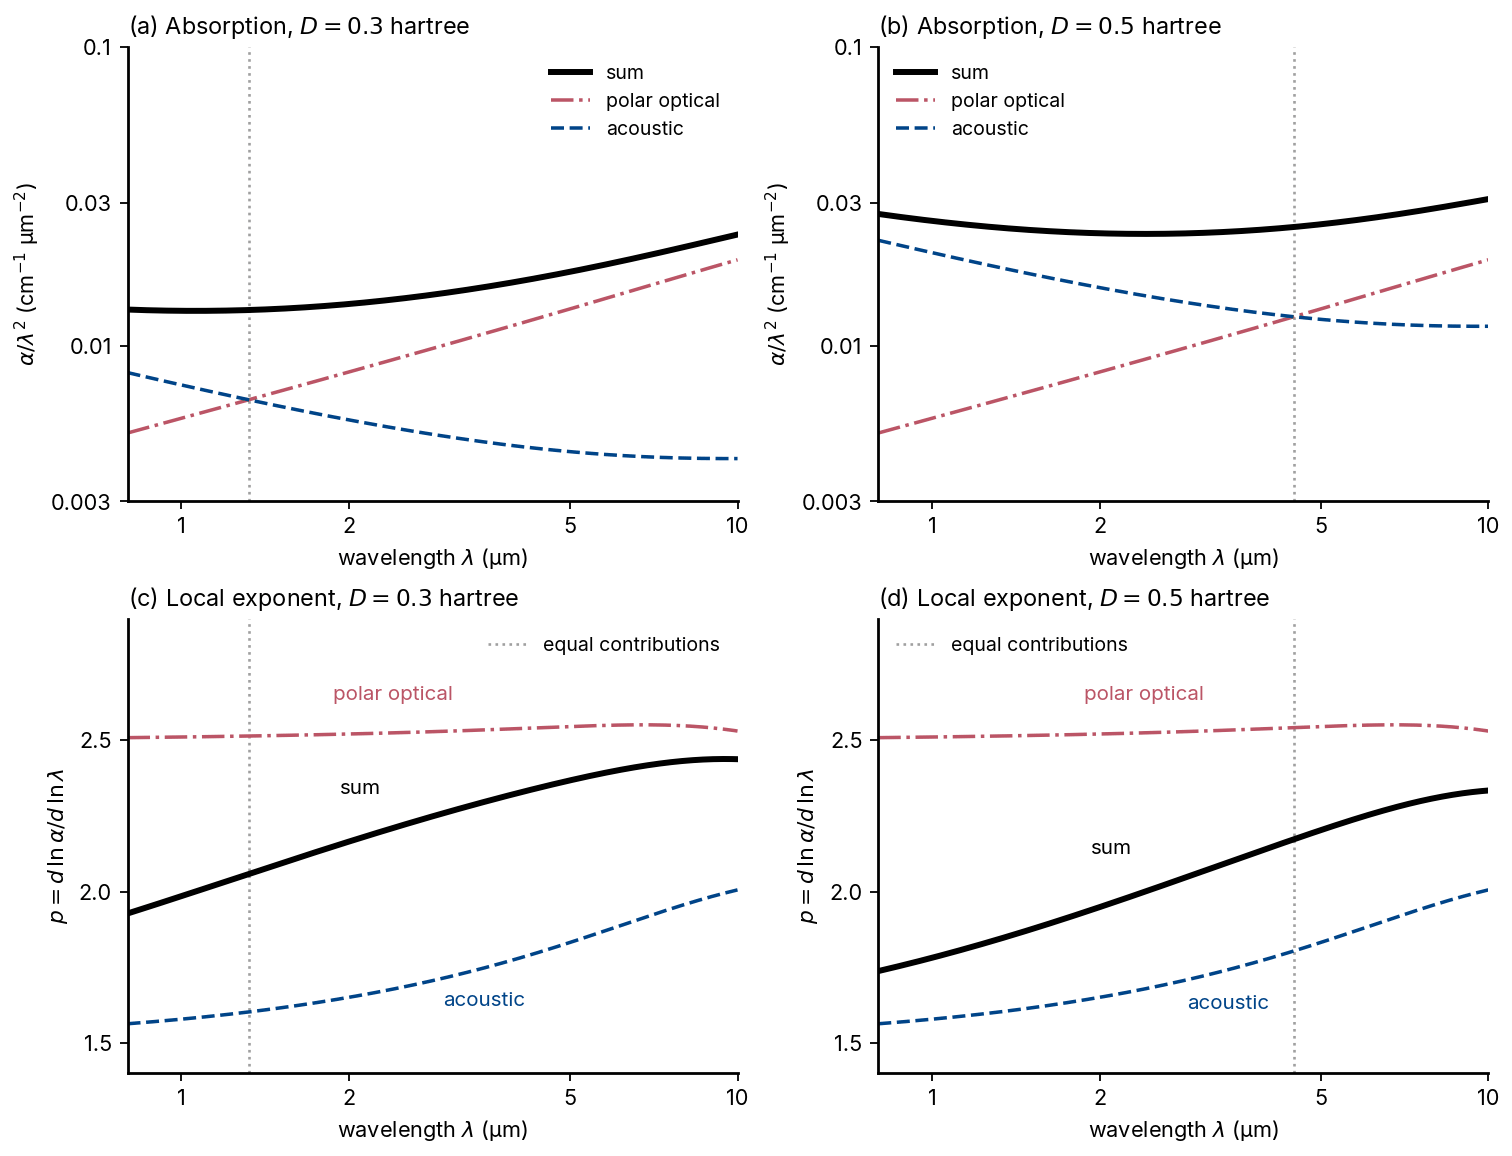

Free electrons in a model semiconductor absorb infrared light with the help of phonons. The curves are calculated for a single parabolic band at 316 K. $\alpha$ is the absorption coefficient, $\lambda$ the wavelength, and $p$ the local exponent: over a short stretch of wavelength, $\alpha\propto\lambda^p$. The deformation potential $D$ measures how strongly a local volume change shifts the electron energy.

**Exercise**

A third sample differs from the two shown only in $D$. Around $\lambda=2$ µm, its total absorption follows $\alpha\propto\lambda^2$.

1. Without calculating, decide whether its $D$ lies below, between or above the two values shown.
2. Determine $D$.
3. The classical Drude law also gives $\lambda^2$ at high frequency. Is this sample a classical absorber at 2 µm?

**Solution**

**1.** The upper panels show $\alpha/\lambda^2$, whose slope on logarithmic axes is $p-2$. An exponent of exactly 2 therefore appears as a horizontal tangent. Find the lowest point of the black curve in (a), then in (b). They lie on opposite sides of 2 µm, and the larger $D$ has its minimum at the longer wavelength. The new $D$ lies between 0.3 and 0.5 hartree.

**2.** The exponent of a sum is the average of the two exponents, weighted by the contributions:

$$p=\frac{\alpha_{\rm ac}\,p_{\rm ac}+\alpha_{\rm po}\,p_{\rm po}}{\alpha_{\rm ac}+\alpha_{\rm po}}.$$

Setting $p=2$ gives the required mixture:

$$\frac{\alpha_{\rm ac}}{\alpha_{\rm po}}=\frac{p_{\rm po}-2}{2-p_{\rm ac}}.$$

At 2 µm, panel (c) gives $p_{\rm po}\approx2.52$ and $p_{\rm ac}\approx1.65$, so the ratio must be $0.52/0.35\approx1.49$.

In panel (a), the blue and red curves at 2 µm stand near 0.0056 and 0.0082, a ratio of only 0.68. The acoustic share must grow by $1.49/0.68\approx2.2$.

The acoustic coupling is proportional to $D$, and a transition rate to the coupling squared, so $\alpha_{\rm ac}\propto D^2$. Polar scattering acts through the electric field of the lattice vibration and does not involve $D$. Panels (a) and (b) show both facts: the red curve stays put, while the blue one rises without changing shape. Hence

$$D\approx0.3\,\sqrt{2.2}\approx0.44\ \text{hartree},$$

inside the range found in part 1. This value belongs to the parabolic model; a nonparabolic band would have other exponents.

**3.** No. The photon energy is $1.24/2=0.62$ eV, while $k_BT$ at 316 K is 0.027 eV. The classical limit needs a photon energy far below $k_BT$; here it is about 23 times larger. Neither mechanism has exponent 2 at this wavelength. One lies above, one below, and this value of $D$ mixes them in just the proportion that averages to 2.